THE STEADY-STATE REDUCTION WAVE AND ITS REVERSIBILITY CRITERIA
A self-study guide

Keep a sheet of paper at hand. At each line marked PREDICT, stop and write your answer before reading on.

1. Premises and conventions

A dissolved species O is reduced to a dissolved species R in a one-electron step:

O + e⁻ ⇌ R

The bulk solution holds O at concentration c* and contains no R. Reduction current density j is counted as positive. The derivation rests on four premises.

(P1) The electrode is a hemisphere of radius a on an insulating plane, facing a solution that extends far beyond a. Its surface is equally accessible everywhere.

(P2) O and R move by diffusion alone, with constant diffusion coefficients D_O and D_R, and the concentrations no longer change with time. Neither species reacts in the solution.

(P3) The electrode reaction follows the Butler–Volmer rate law. With the abbreviations

f = F/(RT),  θ = exp[f(E − E0′)],

the current density is

j = F k0 [c_O θ^(−α) − c_R θ^(1−α)].

Here c_O and c_R are the concentrations at the surface, E0′ is the formal potential, k0 is the standard rate constant, and α is the cathodic transfer coefficient, with 0 < α < 1. Both k0 and α are independent of potential.

(P4) E is the potential that drives the reaction, free of ohmic loss, and the whole current comes from the reaction.

The rate law has the right equilibrium. Setting j = 0 gives c_O/c_R = θ, which is the Nernst equation E = E0′ + (RT/F) ln(c_O/c_R).

The aim is to find j as a function of E, and then to learn what the position and the steepness of that curve say about k0.

2. What diffusion allows

PREDICT: In the steady state, how must the concentration of O depend on the distance r from the centre of the hemisphere?

The same amount of O crosses every hemispherical shell per unit time. The shell area grows as r², so r² dc/dr is constant, and c is a constant plus a term in 1/r. Matching c = c* far away and c = c_O at r = a gives

c(r) = c* − (c* − c_O) a/r.

This profile has no gradient across the insulating plane, so it meets the condition there too. Its slope at r = a is (c* − c_O)/a. The flux of O into the surface is therefore

D_O (c* − c_O)/a = m_O (c* − c_O),  with m_O = D_O/a.

The quantity m_O is a mass-transfer coefficient and has the dimension of a velocity, as k0 has. The same argument for R, which has zero bulk concentration, gives an outward flux m_R c_R with m_R = D_R/a.

Each O that arrives takes up one electron and leaves as one R. Both fluxes therefore equal j/F:

j = F m_O (c* − c_O)  (1)
j = F m_R c_R  (2)

PREDICT: What is the largest reduction current that equation (1) permits?

A concentration cannot be negative, so j is largest when c_O = 0. This defines the limiting current density

jl = F m_O c*.

Let y = j/jl be the height of the wave as a fraction of its limit. Dividing (1) by jl gives

c_O = c* (1 − y).  (3)

Substituting j = y F m_O c* into (2) gives

c_R = c* (m_O/m_R) y.  (4)

Both surface concentrations are now known in terms of the measured fraction y.

3. The wave equation

PREDICT: Put (3) and (4) into the rate law. Is the resulting equation for y linear or quadratic?

The left side of the rate law is F m_O c* y. The right side becomes

F k0 c* [(1 − y) θ^(−α) − (m_O/m_R) y θ^(1−α)].

Cancel F c*, then multiply both sides by θ^α/k0:

(m_O/k0) θ^α y = 1 − y − (m_O/m_R) θ y.

The equation is linear in y, because each concentration enters the rate law to the first power. Collecting the terms in y gives

y = j/jl = 1 / [1 + (m_O/m_R) θ + (m_O/k0) θ^α].  (5)

Each term of the denominator has a meaning. The 1 belongs to the supply of O, the term in θ to the back reaction of accumulated R, and the term in θ^α to the finite rate of electron transfer. Both θ terms grow with E. The current fraction therefore falls steadily from 1 at very negative potentials to 0 at very positive ones.

4. Λ and α control the shape

Equation (5) seems to depend on two ratios, m_O/m_R and m_O/k0. A shift of the potential axis absorbs one of them.

PREDICT: Which new variable u turns the second term of the denominator into u itself?

Choose u = (m_O/m_R) θ. Then θ = (m_R/m_O) u, and the third term becomes

(m_O/k0) (m_R/m_O)^α u^α = u^α/Λ,

with

Λ = (k0/m_O) (m_O/m_R)^α.  (6)

The wave is now

y = 1 / (1 + u + u^α/Λ).  (7)

Since ln u = f(E − E0′) + ln(m_O/m_R), plotting against ln u amounts to plotting against E on a shifted and scaled axis. The shape is fixed by Λ and α. If m_O = m_R = m, then Λ = k0/m, the ratio of the speed of electron transfer to the speed of diffusion.

For reading off potentials, define

s = 1/y − 1 = (jl − j)/j.

Then (7) reads

u + u^α/Λ = s.  (8)

The left side rises continuously from 0 without bound as u grows, so each s > 0 has exactly one solution u. Three values of s matter:

y = 3/4 gives s = 1/3.
y = 1/2 gives s = 1.
y = 1/4 gives s = 3.

Because y falls as E rises, E3/4 is more negative than E1/4. The quartile gap is the positive quantity

ΔE = |E3/4 − E1/4| = (RT/F) [ln u(s = 3) − ln u(s = 1/3)].  (9)

5. The reversible limit: Λ → ∞

PREDICT: If electron transfer is very fast, which term of (8) disappears, and what does the wave then say about k0?

Equation (8) gives u < s, because the second term is positive. It follows that u^α < s^α, and so

s − s^α/Λ < u < s.

At any fixed s the two bounds meet as Λ → ∞, so u → s. Writing this out in potentials gives

E = E0′ + (RT/F) ln(m_R/m_O) + (RT/F) ln[(jl − j)/j].  (10)

The last term vanishes at half height:

E1/2 = E0′ + (RT/F) ln(m_R/m_O).  (11)

The quartile gap is

ΔE = (RT/F) (ln 3 − ln 1/3) = (RT/F) ln 9.  (12)

At 298 K this is 56.4 mV. Neither result contains k0 or α. A wave in this limit reports on thermodynamics and diffusion, and sets no more than a lower bound on k0.

Equation (10) also follows from the Nernst equation: insert (3) and (4) into c_O/c_R = θ. The word "reversible" thus means that the surface concentrations obey the Nernst equation although a current flows.

6. The irreversible limit: Λ → 0

PREDICT: Now electron transfer is slow. Which term of (8) can be dropped at the foot, the middle and the upper part of the wave?

Equation (8) gives u^α/Λ < s, because u is positive. Hence u < (Λs)^(1/α). Putting this bound back into u^α = Λ(s − u) gives

Λ [s − (Λs)^(1/α)] < u^α < Λs.

Divide by Λs. The lower bound becomes 1 − Λ^(1/α) s^(1/α − 1), which tends to 1 as Λ → 0. So u^α/(Λs) → 1, and in this limit

ln u = (1/α) ln(Λs).

The back-reaction term u is the one that drops out, at every fixed height of the wave.

PREDICT: When you return from u to θ, does m_R survive?

From (6), Λ^(1/α) = (k0/m_O)^(1/α) (m_O/m_R). Since θ = (m_R/m_O) u, the factor m_R cancels:

θ = (k0/m_O)^(1/α) s^(1/α).

Taking logarithms gives

E = E0′ + (RT/αF) ln(k0/m_O) + (RT/αF) ln[(jl − j)/j].  (13)

The half-wave potential and the gap follow:

E1/2 = E0′ + (RT/αF) ln(k0/m_O)  (14)
ΔE = (RT/αF) ln 9  (15)

At 298 K the gap is (56.4/α) mV. The cancellation of m_R makes physical sense: if R never reacts back, the speed at which it leaves has no influence on the current.

The logarithm in (14) is negative when k0 < m_O, so the wave then lies on the negative side of E0′. Extra driving force makes up for the slow reaction.

7. Between the limits

PREDICT: Could the gap for some intermediate Λ fall outside the range set by (12) and (15)?

Let w = u/s be the share of the first term in the sum (8). The second term has the share 1 − w. Differentiating (8) gives

d ln s/d ln u = (u + α u^α/Λ)/s = w + α(1 − w).

Inverted, this is the local stretch of the potential axis:

d ln u/d ln s = 1/[α + (1 − α) w].  (16)

Because 0 < w < 1, the stretch lies between 1 and 1/α. Integrating it from ln s = −ln 3 to ln s = ln 3 yields

(RT/F) ln 9 < ΔE < (RT/αF) ln 9.

The gap cannot leave this range. It also moves through it in one direction. Hold s fixed and raise Λ: the second term of (8) shrinks, so u must grow to restore the sum. Then w grows, the stretch (16) falls at every s, and the gap falls with it. At fixed α, each gap inside the range therefore belongs to one value of Λ.

The same argument at s = 1 shows that u at half height is less than 1 for any finite Λ and rises with Λ. Finite kinetics therefore moves the half-wave potential to the negative side of (11).

8. Turning "large" and "small" into criteria

The limits need a yardstick: how large must Λ be for a given tolerance?

PREDICT: To first order in 1/Λ, does slow electron transfer widen the gap by a term in 1/Λ or in 1/Λ²?

For large Λ, replace u by s in the small term of (8). This gives u = s − s^α/Λ to first order, and so ln u = ln s − s^(α−1)/Λ. Inserting s = 3 and s = 1/3 into (9) gives

ΔE = (RT/F) {ln 9 + (2/Λ) sinh[(1 − α) ln 3]}  (Λ → ∞).  (17)

The widening is of first order in 1/Λ.

For small Λ, write (8) as u^α = Λs(1 − u/s) and insert the limiting u = (Λs)^(1/α) into the small ratio u/s. Then

ln u = (1/α) [ln(Λs) − Λ^(1/α) s^(1/α − 1)],

and the gap becomes

ΔE = (RT/αF) {ln 9 − 2 Λ^(1/α) sinh[(1/α − 1) ln 3]}  (Λ → 0).  (18)

So the criterion for a reversible wave is Λ ≫ 1 and that for an irreversible wave is Λ ≪ 1, with (17) and (18) giving the leading departures. When m_O and m_R are equal, these conditions read k0 ≫ m and k0 ≪ m.

PREDICT: You measure one wave whose gap is wider than (12), and α is unknown. Can you tell whether the wave is irreversible?

Not from the gap alone. By (15), any gap above (RT/F) ln 9 matches an irreversible wave with a suitable α. By section 7, the same gap also matches a finite Λ with a smaller α. A second radius helps, because m_O = D_O/a and m_R = D_R/a turn (6) into

Λ = (k0 a/D_O) (D_O/D_R)^α.  (19)

Λ is proportional to the radius, while m_R/m_O = D_R/D_O does not depend on it. The two limits then respond differently when a is changed:

Reversible: E1/2 and ΔE both stay fixed.
Irreversible: ΔE stays fixed, and E1/2 shifts by (RT/αF) per unit of ln a.

Between the limits, ΔE itself changes with a. A smaller electrode brings a smaller Λ and a wider gap.

9. A closed form for α = 1/2

With α = 1/2, equation (8) is quadratic in √u.

PREDICT: Try √u = √s · exp(−φ). What equation must φ satisfy?

Divide (8) by √u to get √u − s/√u = −1/Λ. The trial form turns the left side into √s [exp(−φ) − exp(φ)] = −2√s sinh φ. Hence

sinh φ = 1/(2Λ√s),

ln u = ln s − 2 arsinh[1/(2Λ√s)].  (20)

At s = 1 this fixes the half-wave potential:

E1/2 = E0′ + (RT/F) {ln(m_R/m_O) − 2 arsinh[1/(2Λ)]}.  (21)

With s = 3 and s = 1/3, equation (9) gives the gap:

ΔE = (RT/F) {ln 9 + 2 arsinh[√3/(2Λ)] − 2 arsinh[1/(2√3 Λ)]}.  (22)

The slope of arsinh x never exceeds 1, so the difference of the two arsinh terms is at most the difference of their arguments, which is 1/(√3 Λ). Therefore

ΔE − (RT/F) ln 9 ≤ (RT/F) · 2/(√3 Λ).  (23)

For α = 1/2 this upper bound equals the first-order term of (17). It turns the estimate into a guarantee.

10. Numerical illustration: Ru(NH3)6³⁺ at platinum nanoelectrodes

Let O be Ru(NH3)6³⁺ and R be Ru(NH3)6²⁺, at hemispherical platinum electrodes with radii from 10 to 1000 nm and a temperature of 298 K. The model uses these assumed parameters:

D_O = 8 × 10⁻⁶ cm²/s
D_R = 1.2 × 10⁻⁵ cm²/s
k0 = 5 cm/s
α = 0.5

The results below belong to this model. Potentials are given relative to E0′, so no value of E0′ is needed.

PREDICT: Will the smallest electrode give the steepest or the most drawn-out wave?

By (19) the smallest radius has the smallest Λ, so by section 7 it has the widest gap. Equations (19), (21) and (22) give:

Radius 10 nm
m_O = 8.00 cm/s, Λ = 0.510
E1/2 − E0′ = −34.1 mV, ΔE = 95.5 mV

Radius 100 nm
m_O = 0.800 cm/s, Λ = 5.10
E1/2 − E0′ = 5.39 mV, ΔE = 62.2 mV

Radius 1000 nm
m_O = 0.0800 cm/s, Λ = 51.0
E1/2 − E0′ = 9.91 mV, ΔE = 57.0 mV

The reversible limits (11) and (12) are 10.4 mV and 56.4 mV. The irreversible gap (15) is 113 mV. The largest electrode lies within 1 mV of both reversible values. The gap of the smallest lies 39.0 mV above the reversible value and 17.4 mV below the irreversible one, so neither (12) nor (15) gives it to within 1 mV. Equation (14) would put its half-wave potential at −24.1 mV, which is not the value found above.

As the electrode grows, the gap falls smoothly from close to the irreversible limit to close to the reversible one, with a broad transition between them. The curve is ΔE from (22) against the radius a on a logarithmic axis, and the horizontal lines are the limits (15) and (12). Held fixed are T = 298 K, D_O = 8 × 10⁻⁶ cm²/s, D_R = 1.2 × 10⁻⁵ cm²/s, k0 = 5 cm/s and α = 0.5.

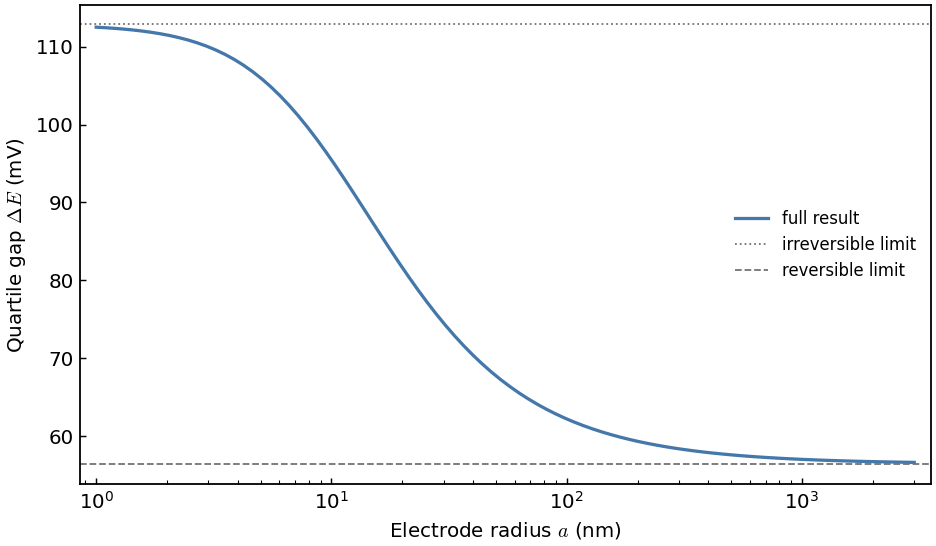

PREDICT: Suppose a wave is to be called reversible when its gap exceeds (12) by no more than 2 mV. Which radii qualify?

Set the right side of (23) equal to this tolerance δ and use (19):

a = [2RT/(√3 F δ)] (D_O/k0) (D_R/D_O)^α = 291 nm.

Every larger radius has a larger Λ and meets the tolerance as well. The 100 nm electrode does not meet it. In this model, the same couple on the same metal is therefore reversible at 1000 nm and loses that label at 100 nm, with k0 unchanged and diffusion made faster.